# Image harmonic loss under a finite laser spectrum

Dear colleague,

Three plane waves and one spectral line are enough to find how much of the first image harmonic a finite laser bandwidth removes. I solve that model below, put in numbers for water-immersion ArF and lines of 90 nm half-pitch, and compare it with the general rule. For a spectrum of 0.15 pm full width at half maximum (FWHM), the answer depends strongly on the line shape.

## The three waves

The mask is a grating whose image has period $p$, lit by one coherent plane wave at normal incidence. The lens passes the diffraction orders $0$ and $\pm1$. The electric field points along the lines, so the three fields are parallel and add as scalars. I measure $z$ along the optical axis in the image medium of index $n$, with $z=0$ the focal plane of the central vacuum wavelength $\lambda_0$, and use the time factor $e^{-i\omega t}$. With $k=2\pi n/\lambda_0$ and $q=2\pi/p=k\sin\theta$, the field is

$$E(x,z)=A\,e^{ikz}+2B\cos(qx)\,e^{ikz\cos\theta},$$

where $A$ and $B$ are real and positive. Taking the squared modulus gives

$$I(x,z)=A^2+2B^2+4AB\cos(\kappa z)\cos(qx)+2B^2\cos(2qx),$$

$$\kappa=k(1-\cos\theta)=\frac{2\pi n}{\lambda_0}(1-\cos\theta).$$

The first harmonic is the coefficient of $\cos(qx)$. It comes from interference between order $0$ and the first orders, whose phases advance at different rates along $z$; the difference in rate is $\kappa$. The second harmonic comes from interference between $+1$ and $-1$. These two advance together, so it does not depend on $z$.

You can read the first harmonic from two points of the image:

$$H_1(z)=\tfrac12\left[I(0,z)-I(p/2,z)\right]=4AB\cos(\kappa z).$$

The constant and the second harmonic cancel in this difference.

## The spectrum

Let $\delta=\lambda-\lambda_0$ be the wavelength offset and $S(\delta)$ the normalised spectrum, $\int S\,d\delta=1$. The premises are these:

- The focal plane for offset $\delta$ lies at $z=C\delta$, so $C$ is the focus shift per unit wavelength. The image at that offset is the central image displaced along $z$ by $C\delta$.
- $A$, $B$, $n$ and $\kappa$ keep their values at $\lambda_0$ across the line.
- The exposure adds the intensities of different wavelengths, not their fields.
- $S$ is symmetric, and the integrals run over all $\delta$.

The exposed first harmonic is then

$$\bar H_1(z)=4AB\int S(\delta)\cos[\kappa(z-C\delta)]\,d\delta .$$

Expand the cosine. The part with $\sin(\kappa C\delta)$ is odd and integrates to zero, which leaves

$$\bar H_1(z)=4AB\cos(\kappa z)\,\Phi,\qquad \Phi=\int S(\delta)\cos(\kappa C\delta)\,d\delta .$$

At best focus, $z=0$, the first harmonic is multiplied by $\Phi$. The constant and the second harmonic are unchanged, because neither depends on $z$.

## The smallest spectrum: two wavelengths

Put half the energy at $\delta=+s$ and half at $\delta=-s$. The standard deviation of this spectrum is $s$, and the integral becomes a sum of two equal terms:

$$\Phi_2=\cos(\kappa Cs).$$

This is the mechanism in its barest form. Two equally strong images, displaced by $\pm Cs$, each carry a first harmonic reduced by the same cosine.

The Gaussian follows from repeating the split. Let the offset be a sum of $N$ independent steps, each $+s/\sqrt N$ or $-s/\sqrt N$ with equal probability. The standard deviation remains $s$. Averages over independent steps multiply, so

$$\Phi_N=\left[\cos\!\left(\frac{\kappa Cs}{\sqrt N}\right)\right]^N .$$

Since $\ln\cos v=-v^2/2+O(v^4)$, the logarithm of $\Phi_N$ tends to $-(\kappa Cs)^2/2$ as $N\to\infty$. By the central limit theorem, the distribution of offsets tends to a Gaussian of standard deviation $s$.

## The two continuous line shapes

**Gaussian.** Take $S=e^{-\delta^2/2s^2}/(s\sqrt{2\pi})$. Replace the cosine by $e^{i\kappa C\delta}$, whose odd part drops out, and complete the square in the exponent:

$$-\frac{\delta^2}{2s^2}+i\kappa C\delta=-\frac{(\delta-i\kappa Cs^2)^2}{2s^2}-\frac{(\kappa Cs)^2}{2}.$$

The first term integrates to one after normalisation, so

$$\Phi_G=e^{-(\kappa Cs)^2/2}.$$

This agrees with the limit of repeated splitting.

**Lorentzian.** For FWHM $G$,

$$S=\frac{1}{\pi}\,\frac{G/2}{\delta^2+(G/2)^2}.$$

For $C\neq0$, close the integral of $S\,e^{i\kappa|C|\delta}$ in the upper half-plane. The enclosed pole is at $\delta=iG/2$, and its residue is $e^{-\kappa|C|G/2}/(2\pi i)$. Multiplying by $2\pi i$ gives

$$\Phi_L=e^{-\kappa|C|G/2}.$$

At $C=0$ the normalisation gives $\Phi_L=1$, in agreement with the same formula.

The two exponents differ in their power of the bandwidth. For small arguments, the Gaussian loss $1-\Phi_G$ begins as $(\kappa Cs)^2/2$, while the Lorentzian loss begins as $\kappa|C|G/2$. A quadratic start with coefficient $\langle\delta^2\rangle$ needs a finite second moment. The Lorentzian has none, because $\delta^2S(\delta)$ tends to a constant at large $|\delta|$.

## Numbers for the immersion case

The half-pitch of 90 nm gives $p=$ 180 nm. I assume a central wavelength $\lambda_0=$ 193.4 nm, an image-medium index $n=$ 1.44 and a focus shift $C=$ 200 nm/pm. The results therefore belong to this model system, not to a particular scanner.

From $\sin\theta=\lambda_0/(np)$ we get $\sin\theta=$ 0.746 and $\cos\theta=$ 0.666, hence $\kappa=$ 15.6 µm⁻¹. The first orders pass if the numerical aperture exceeds $\lambda_0/p=$ 1.07. The second orders would need $2\lambda_0/p=$ 2.15, which is larger than $n$, so they do not propagate in the image medium. Three beams are thus what this geometry delivers at normal incidence.

I compare line shapes at the same FWHM, $G=$ 0.15 pm. For the Gaussian, $s=G/(2\sqrt{2\ln2})=$ 0.0637 pm. The two exponents are built from $\kappa Cs=$ 0.199 and $\kappa CG/2=$ 0.235.

For the mask I take equal lines and spaces with transmission 0 and 1, a space centred at $x=0$, and a lens that transmits the retained amplitudes unchanged. The Fourier coefficients are then $A=1/2$ and $B=1/\pi$. This choice also fixes the normalised log-slope at the nominal edge $x=p/4$:

$$\mathcal N=\frac p2\,\frac{|\partial I/\partial x|}{I}.$$

At that point $\cos(qx)=0$ and $\cos(2qx)=-1$, so $I=A^2$ and the slope has magnitude $4AB\,q\,\Phi$. Therefore $\mathcal N=4\pi(B/A)\Phi=8\Phi$: at best focus the edge slope falls in proportion to the first harmonic.

| Spectrum | $\Phi$, closed form | $\Phi$, summed images | $\mathcal N$ |
|---|---|---|---|
| single wavelength | 1 | 1 | 8 |
| two wavelengths at $\pm s$ | 0.9802 | 0.9802 | 7.84 |
| Gaussian, FWHM $G$ | 0.9804 | 0.9804 | 7.84 |
| Lorentzian, FWHM $G$ | 0.7909 | 0.7909 | 6.33 |

The third column does not use the closed forms. It forms the three-wave intensity at $x=0$ and $x=p/2$ for each wavelength, weights it with the spectrum, integrates numerically and takes half the difference, divided by $4AB$. The Lorentzian integral is cut off after ten periods of $\cos(\kappa C\delta)$ on each side.

The Lorentzian loss is 10.6 times the Gaussian loss at equal FWHM. To see where it arises, write the loss as $1-\Phi=\int S\,[1-\cos(\kappa C\delta)]\,d\delta$ and separate the offsets with $|\delta|>G$. They supply a fraction 0.926 of the Lorentzian loss and 0.134 of the Gaussian loss. In this model, most of the Lorentzian loss comes from wings that the FWHM does not describe.

## Comparison with the general statement

The general statement for coherent three-beam imaging is that the first harmonic at best focus is multiplied by

$$\Phi_G=e^{-(\kappa Cs)^2/2}\quad\text{or}\quad\Phi_L=e^{-\kappa|C|G/2}.$$

The model reproduces both, and it shows what the factors leave out. Neither $A$ nor $B$ appears in $\Phi$, so a different line-to-space ratio changes $4AB$ and leaves the factor alone.

A phase between the orders does not change it either. If both first orders carry an extra phase $\beta$, the harmonic becomes $4AB\cos(\kappa z-\beta)\,\Phi$. Best focus moves to $z=\beta/\kappa$, and the factor there is again $\Phi$.

The period enters through $\theta$, and hence through $\kappa$. Use the angle in the image medium together with the index of that same medium. An equivalent form that avoids the angle is

$$\kappa=2\pi\left[\frac{n}{\lambda_0}-\sqrt{\frac{n^2}{\lambda_0^2}-\frac1{p^2}}\right].$$

## What you can do with it

**Set a budget.** Suppose the first harmonic must keep at least a fraction $\Phi_0=$ 0.95 of its single-wavelength value. Solving the two factors for the focus shift gives

$$|C|\le\frac{2\ln(1/\Phi_0)}{\kappa G}\ \ \text{(Lorentzian)},\qquad |C|\le\frac{\sqrt{2\ln(1/\Phi_0)}}{\kappa s}\ \ \text{(Gaussian)}.$$

With the numbers above, the limits are 43.7 nm/pm and 322 nm/pm. The assumed 200 nm/pm meets the Gaussian limit and misses the Lorentzian one.

The plot below shows both factors against $C$, with the FWHM held at 0.15 pm and the half-pitch at 90 nm. The Lorentzian factor falls steeply from the start and crosses the required level at 43.7 nm/pm, while the Gaussian factor starts flat and reaches that level only at 322 nm/pm.

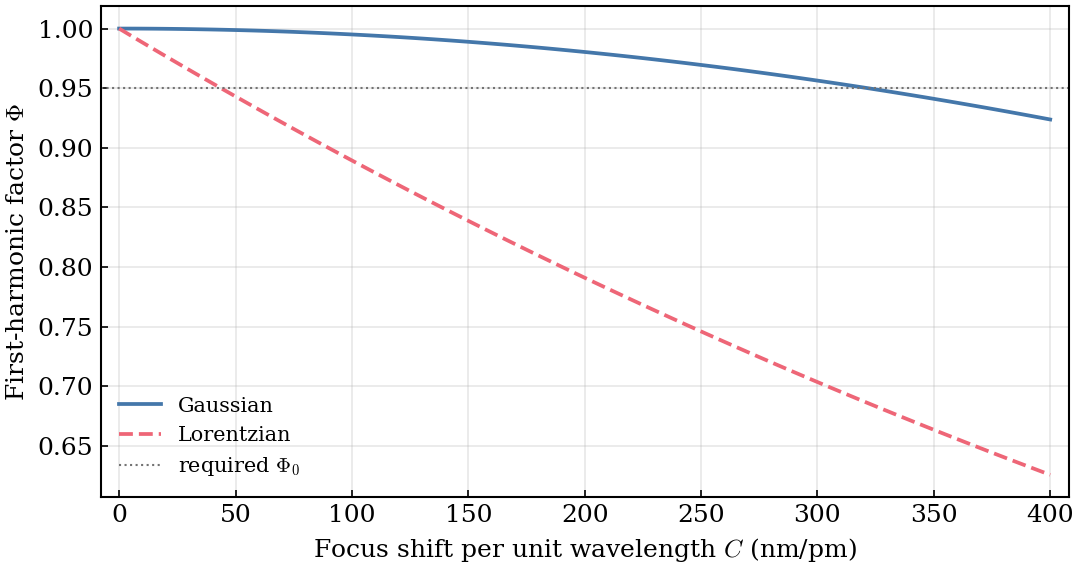

**Vary the bandwidth, not the focus.** The focus dependence of $\bar H_1$ is $\cos(\kappa z)$ whatever the symmetric spectrum. Its first zero remains at $z=\pi/(2\kappa)=$ 100 nm from best focus. A through-focus curve normalised to its peak therefore carries no information about the line shape in this model.

A change of bandwidth does carry it. If you double the width at fixed shape, $\Phi_L$ becomes $\Phi_L^2$ and $\Phi_G$ becomes $\Phi_G^4$. Here that means 0.626 for the Lorentzian and 0.924 for the Gaussian. For a Lorentzian line, two widths $G_1<G_2$ also give the focus shift without knowledge of $A$ and $B$:

$$|C|=\frac{2}{\kappa(G_2-G_1)}\ln\frac{\bar H_1(G_1)}{\bar H_1(G_2)},$$

with both harmonics taken at best focus and at equal dose.

Yours,
a theorist down the corridor